Renormalised CCSD(T): the denominator and the loss of size extensivity

1. Premises and notation

(a) The Hamiltonian H has one- and two-body terms and is real and symmetric in a finite basis of orthonormal spin orbitals. The reference |0⟩ is a canonical Hartree–Fock determinant, and energies are measured from ⟨0|H|0⟩. Thus H = F + V, where the Fock operator F and the two-body interaction V are normal-ordered with respect to |0⟩. It follows that F|0⟩ = 0 and that V|0⟩ consists of double excitations.

(b) The rank of a determinant is its number of particle–hole pairs, and P_k projects on rank k. An excited determinant obeys F|μ⟩ = D_μ|μ⟩, where D_μ is the sum of its particle orbital energies minus the sum of its hole orbital energies. Assume D_μ > 0. The triples resolvent is

R₃ = −Σ_μ |μ⟩⟨μ|/D_μ, with μ running over rank 3.

(c) The cluster operator T = T₁ + T₂ is a real solution of the CCSD equations. With H̄ = e^(−T) H e^T,

P₁H̄|0⟩ = 0, P₂H̄|0⟩ = 0, E_CC = ⟨0|H̄|0⟩. (1)

Excitation operators commute, and their ranks add in a product. For two of them write ⟨X|Y⟩ = ⟨0|X†Y|0⟩, which vanishes if the ranks differ.

(d) An energy is called size extensive if its value for n identical noninteracting copies is n times its value for one.

2. The moment formula

Expand H̄|0⟩ by rank. By (1), rank 0 gives E_CC and ranks 1 and 2 are absent:

(H̄ − E_CC)|0⟩ = Σ_(k≥3) M_k|0⟩, M_k|0⟩ = P_k H̄|0⟩. (2)

The coefficients of the excitation operators M_k are the moments: the projections of the coupled-cluster equations that CCSD leaves unsolved. Multiply (2) by e^T:

(H − E_CC) e^T|0⟩ = e^T Σ_(k≥3) M_k|0⟩. (3)

For any state Ψ with ⟨Ψ|e^T|0⟩ ≠ 0, define

δ[Ψ] = ⟨Ψ|e^T Σ_(k≥3) M_k|0⟩ / ⟨Ψ|e^T|0⟩. (4)

Let Ψ be a full configuration interaction (FCI) eigenstate with energy E_FCI. In the projection of (3) on Ψ, H acts to the left and gives E_FCI. The overlap cancels, so

δ[Ψ] = E_FCI − E_CC.

An approximate Ψ therefore turns (4) into a noniterative correction to CCSD.

3. The triples moment and the trial state

Count V formally as first order. The doubles equation begins with FT₂|0⟩ + V|0⟩ = 0, so T₂ is of first order. Since P₁V|0⟩ = 0, T₁ starts at second order.

Now expand H̄ = H + [H,T] + ½[[H,T],T] + … . The commutator [F,T] is an excitation operator of ranks 1 and 2. It contains no triples and commutes with T, so the higher commutators of F vanish. Through second order the triples then come from [V,T₂]. In this commutator T₂V|0⟩ has rank 4 and is removed by P₃. The first approximation is to keep this leading form of the moment:

M₃|0⟩ → P₃VT₂|0⟩. (5)

A triples operator T₃ in the exponent would add FT₃|0⟩ to the triples equation at the same order. Solving FT₃|0⟩ + P₃VT₂|0⟩ = 0 gives the first of two operators:

T₃^[2]|0⟩ = R₃VT₂|0⟩, Z₃|0⟩ = R₃VT₁|0⟩. (6)

The second is defined in the same way from the singles. To raise rank 1 to rank 3, V must act through its pure double-excitation part V₂, for which V₂|0⟩ = V|0⟩. Hence Z₃|0⟩ = R₃V₂T₁|0⟩. The product V₂T₁ is disconnected: its factors share no summed orbital index.

The second approximation is the trial state

Ψ = (1 + T₁ + T₂ + X₃)|0⟩, X₃ = T₃^[2] + ζZ₃, (7)

with ζ = 0 or 1. Equations (5) to (7) are evaluated with the converged CCSD amplitudes.

4. Numerator and denominator

In the numerator of (4) the ket starts at rank 3 and the bra ends at rank 3. The surviving term pairs X₃ with M₃ and takes the 1 from e^T, giving ⟨X₃|M₃⟩. With (5) and (6) it becomes

E_ζ = ⟨0|T₂†V R₃ V T₂|0⟩ + ζ⟨0|T₁†V R₃ V T₂|0⟩. (8)

For ζ = 0 this is the triples correction of CCSD[T]:

E₀ = E[T] = −Σ_μ ⟨μ|VT₂|0⟩²/D_μ ≤ 0, with μ of rank 3.

For ζ = 1 the singles–triples term is added, and E₁ = E(T) is the triples correction of CCSD(T).

For the denominator, sort the exponential by rank:

e^T = 1 + T₁ + (T₂ + T₁²/2) + (T₁T₂ + T₁³/6) + terms of rank 4 and higher.

Here T₁T₂ is the cross term of T²/2. Pair each rank with the same rank in (7):

d_ζ = 1 + ⟨T₁|T₁⟩ + ⟨T₂|T₂ + T₁²/2⟩ + ⟨X₃|T₁T₂ + T₁³/6⟩. (9)

The renormalised correction is

δ_ζ = E_ζ/d_ζ. (10)

The energy E_CC + δ₀ defines renormalised CCSD[T], and E_CC + δ₁ defines renormalised CCSD(T).

If T₁ = 0, the two coincide and d = 1 + ⟨T₂|T₂⟩ ≥ 1. Scale T₂ by a factor κ at fixed V and D_μ. Then E(T) grows as κ², whereas the renormalised correction κ²E(T)/(1 + κ²⟨T₂|T₂⟩) stays bounded. The denominator thus limits the correction when the doubles amplitudes become large.

5. Noninteracting copies

Take n identical copies A, B, …, each with its own orbitals and electrons. Let H = Σ_A H^A, and let |0⟩ be the product of their references. Operators on different copies contain even numbers of fermion operators and commute. Symbols without the argument n refer to one copy.

CCSD. With T = Σ_A T^A, the transformed Hamiltonian is Σ_A H̄^A. Each term satisfies (1) and excites no other copy. This T therefore solves the CCSD equations of the whole system, with energy nE_CC. A product of FCI eigenstates is an eigenstate with energy nE_FCI. The correction to be reproduced is n(E_FCI − E_CC).

Triples. Call a determinant local if it is excited on a single copy. For A ≠ B the state V^A T₂^B|0⟩ has rank 4, so P₃VT₂|0⟩ and T₃^[2]|0⟩ are sums of local terms. The state V^A T₁^B|0⟩, however, has rank 3 and survives:

Z₃|0⟩ = Σ_A Z₃^A|0⟩ + Σ_(A≠B) R₃ V₂^A T₁^B|0⟩. (11)

The second sum runs over n(n − 1) ordered pairs.

Numerator. The pair terms of (11) are orthogonal to the local ket P₃VT₂|0⟩. Local terms on different copies are orthogonal too. Hence

E_ζ(n) = nE_ζ. (12)

The unrenormalised corrections E[T] and E(T) are size extensive.

Denominator. The CCSD state factorises, e^T|0⟩ = Π_A exp(T^A)|0⟩. The coefficient of a determinant in it is the product of the coefficients on the separate copies, and an unexcited copy contributes a factor 1. The overlap with (7) has three parts.

• The reference contributes 1.

• The local terms of each copy contribute d_ζ − 1, by (9).

• For ζ = 1, each ordered pair in (11) contributes a number γ.

To find γ, let ν be a double excitation on A and μ a single excitation on B. Define

v_ν = ⟨ν|V|0⟩, C_ν = ⟨ν|(T₂ + T₁²/2)|0⟩, t_μ = ⟨μ|T₁|0⟩.

The combined determinant has coefficient −v_ν t_μ/(D_ν + D_μ) in Z₃|0⟩ and coefficient C_ν t_μ in e^T|0⟩. Multiply and sum:

γ = −Σ_ν Σ_μ v_ν C_ν t_μ²/(D_ν + D_μ). (13)

Adding the three parts and dividing (12) by the total gives

δ_ζ(n) = nE_ζ / [1 + n(d_ζ − 1) + ζn(n − 1)γ]. (14)

This holds under premises (a) to (c) and the choices (5) and (7), provided the denominator is nonzero.

6. Loss of size extensivity

Assume E_ζ ≠ 0 and d_ζ > 1, and drop the subscript ζ.

Case 1: ζγ = 0. This covers renormalised CCSD[T] with any singles, and renormalised CCSD(T) with T₁ = 0. Equation (14) reduces to

δ(n) = nE/[1 + n(d − 1)] → E/(d − 1) as n → ∞. (15)

The derivative of |δ(n)| with respect to n is |E|/[1 + n(d − 1)]² > 0. The correction grows in magnitude but saturates. Additivity already fails for two copies:

δ(2) − 2δ(1) = 2E/(2d − 1) − 2E/d = −2E(d − 1)/[d(2d − 1)].

For E < 0, the two copies computed together lie above the sum of their separate energies.

Case 2: ζ = 1 and γ > 0. Rearrange (14):

E/δ(n) = 1/n + (d − 1 − γ) + γn. (16)

Treat n as continuous. The derivative of the right side is γ − 1/n², so for γ < 1 the magnitude of the correction peaks at n = 1/√γ. It then falls to zero, with nδ(n) → E(T)/γ.

In both cases δ(n)/n → 0. The energy per copy returns to the CCSD value, and the triples correction per copy is lost.

The cause is the linear form of (7). Take instead a product of n single-copy trial states. The operator H − nE_CC is a sum over copies, so by (3) the numerator of (4) is n⟨X₃|M₃⟩d^(n−1). The denominator is d^n, and the ratio n⟨X₃|M₃⟩/d is extensive. The state (7) with ζ = 0 omits all simultaneous excitations of different copies. Its numerator lacks the factor d^(n−1), and its denominator keeps just the first two terms of the binomial expansion of [1 + (d − 1)]^n. The overlaps of the other copies no longer cancel.

7. Illustration: a model of LiH with a stretched bond

Give the four electrons four orbitals: a bonding orbital σ, its antibonding partner σ*, a Li core orbital χ and a virtual orbital χ* that correlates it. Modes 1 and 2 are the excitations σ → σ* with spin up and down. Modes 3 and 4 are the excitations χ → χ*. Each mode holds one electron, which leaves sixteen determinants, labelled by their excited modes.

Let b_k† excite mode k, and put N_k = b_k†b_k and x_k = b_k† + b_k. The model is

F = Δ(N₁ + N₂) + Ω(N₃ + N₄),

V = −λ(N₁ + N₂) + Kx₁x₂ + g(x₁N₂ + x₂N₁) + w(x₃ + x₄)(N₁ + N₂).

The λ term is the two-body attraction between a particle and its hole. K is the exchange integral of the bond, g represents the inequivalence of the two atoms, and w couples the core to the bond. All six parameters are assumed:

Δ = 5 eV, Ω = 70 eV, λ = 3 eV, K = 3 eV, g = 2 eV, w = 0.5 eV.

The stretched bond enters through the choice of η = Δ − λ smaller than K. The results below belong to this model, not to the real molecule.

Let the singles amplitudes be s for the bond and q for the core. Let the doubles amplitudes be t for 12, u for 34 and m for each of the four mixed pairs. The coefficients of e^T|0⟩ are

C₁₂ = t + s², C₃₄ = u + q², C₁₃ = m + sq,

C₁₂₃ = qC₁₂ + 2·m·s, C₁₃₄ = sC₃₄ + 2·m·q, C₁₂₃₄ = C₁₂C₃₄ + 2·m² + 4·m·s·q.

The right side of (3) has no component below rank 3. Projecting (3) on the determinants 0, 1, 3, 12, 34 and 13 therefore gives, in turn,

E_CC = KC₁₂,
(η + K − E_CC)s + gC₁₂ + 2wC₁₃ = 0,
(Ω − E_CC)q + KC₁₂₃ = 0,
(2η − E_CC)C₁₂ + K + 2gs + 4wC₁₂₃ = 0,
(2·Ω − E_CC)C₃₄ + KC₁₂₃₄ = 0,
(η + Ω + K − E_CC)C₁₃ + gC₁₂₃ + w(s + C₁₃₄) = 0.

Iteration from the lowest state of the bond pair at w = 0 yields E_CC = −1.899 eV and

s = 0.184, t = −0.667, m = −0.00119, q = 1.87 × 10⁻⁵, u = −6.03 × 10⁻⁸.

The moments (5) are W = 2(wt + gm) for the triples 123 and 124, and W′ = 2wm for 134 and 234. The corresponding coefficients of X₃ are

y = −(W + ζKq)/(2Δ + Ω), y′ = −W′/(Δ + 2·Ω).

Equations (8), (9) and (13) become

E_ζ = 2(yW + y′W′),

d_ζ = 1 + 2(s² + q²) + tC₁₂ + uC₃₄ + 4mC₁₃ + 2yC₁₂₃ + 2y′C₁₃₄,

γ = −2[s²/(3Δ) + q²/(2Δ + Ω)]KC₁₂.

Their values are

E[T] = −11.271 meV, E(T) = −11.270 meV,

d₀ = 1.489, d₁ − d₀ = 6.3 × 10⁻¹⁰, γ = 0.00854.

Diagonalising H in the sixteen determinants gives E_FCI. With (14), the corrections to CCSD for n copies, in meV, are:

n      n(E_FCI − E_CC)      nE(T)      δ₀(n)      δ₁(n)
1      -7.73      -11.27      -7.57      -7.57
2      -15.47      -22.54      -11.39      -11.29
10      -77.3      -112.7      -19.12      -16.91
100      -773.3      -1127.0      -22.57      -8.38

For one molecule, E(T) overshoots the FCI correction, and the renormalised δ₁ lies closer to it. For 10 molecules, δ₁(n) is further from the FCI correction than nE(T) is. As n grows, δ₀(n) saturates at E[T]/(d₀ − 1) = −23.0 meV. The magnitude of δ₁(n) peaks near n = 11 and then decays to zero, while the FCI correction stays at −7.73 meV per molecule.

Compared with the FCI correction and nE(T), which both grow in proportion to n, the renormalised corrections fall ever further behind as copies are added. The figure shows the four magnitudes on logarithmic axes, with the six model parameters fixed at the values above and n treated as continuous. Both renormalised curves start close to FCI at n = 1, but |δ₀(n)| levels off at 23.0 meV, while the pair term n(n − 1)γ in (14) turns |δ₁(n)| downward beyond n ≈ 11.

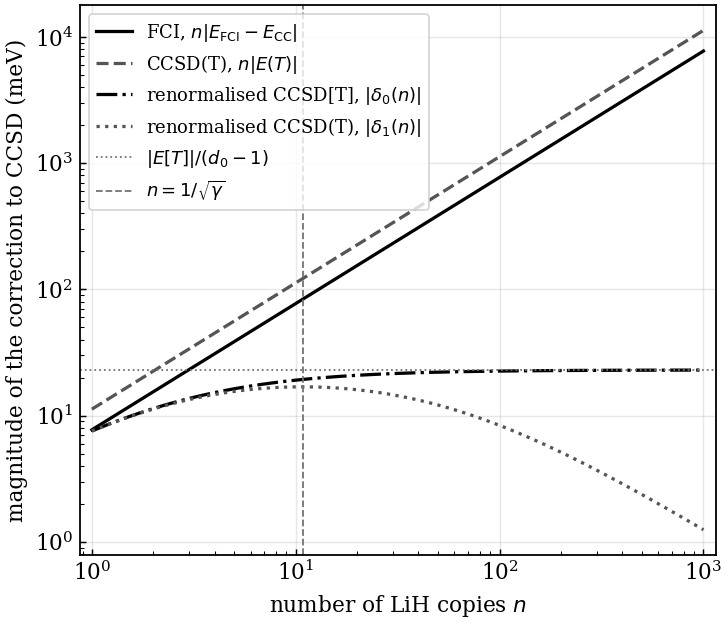

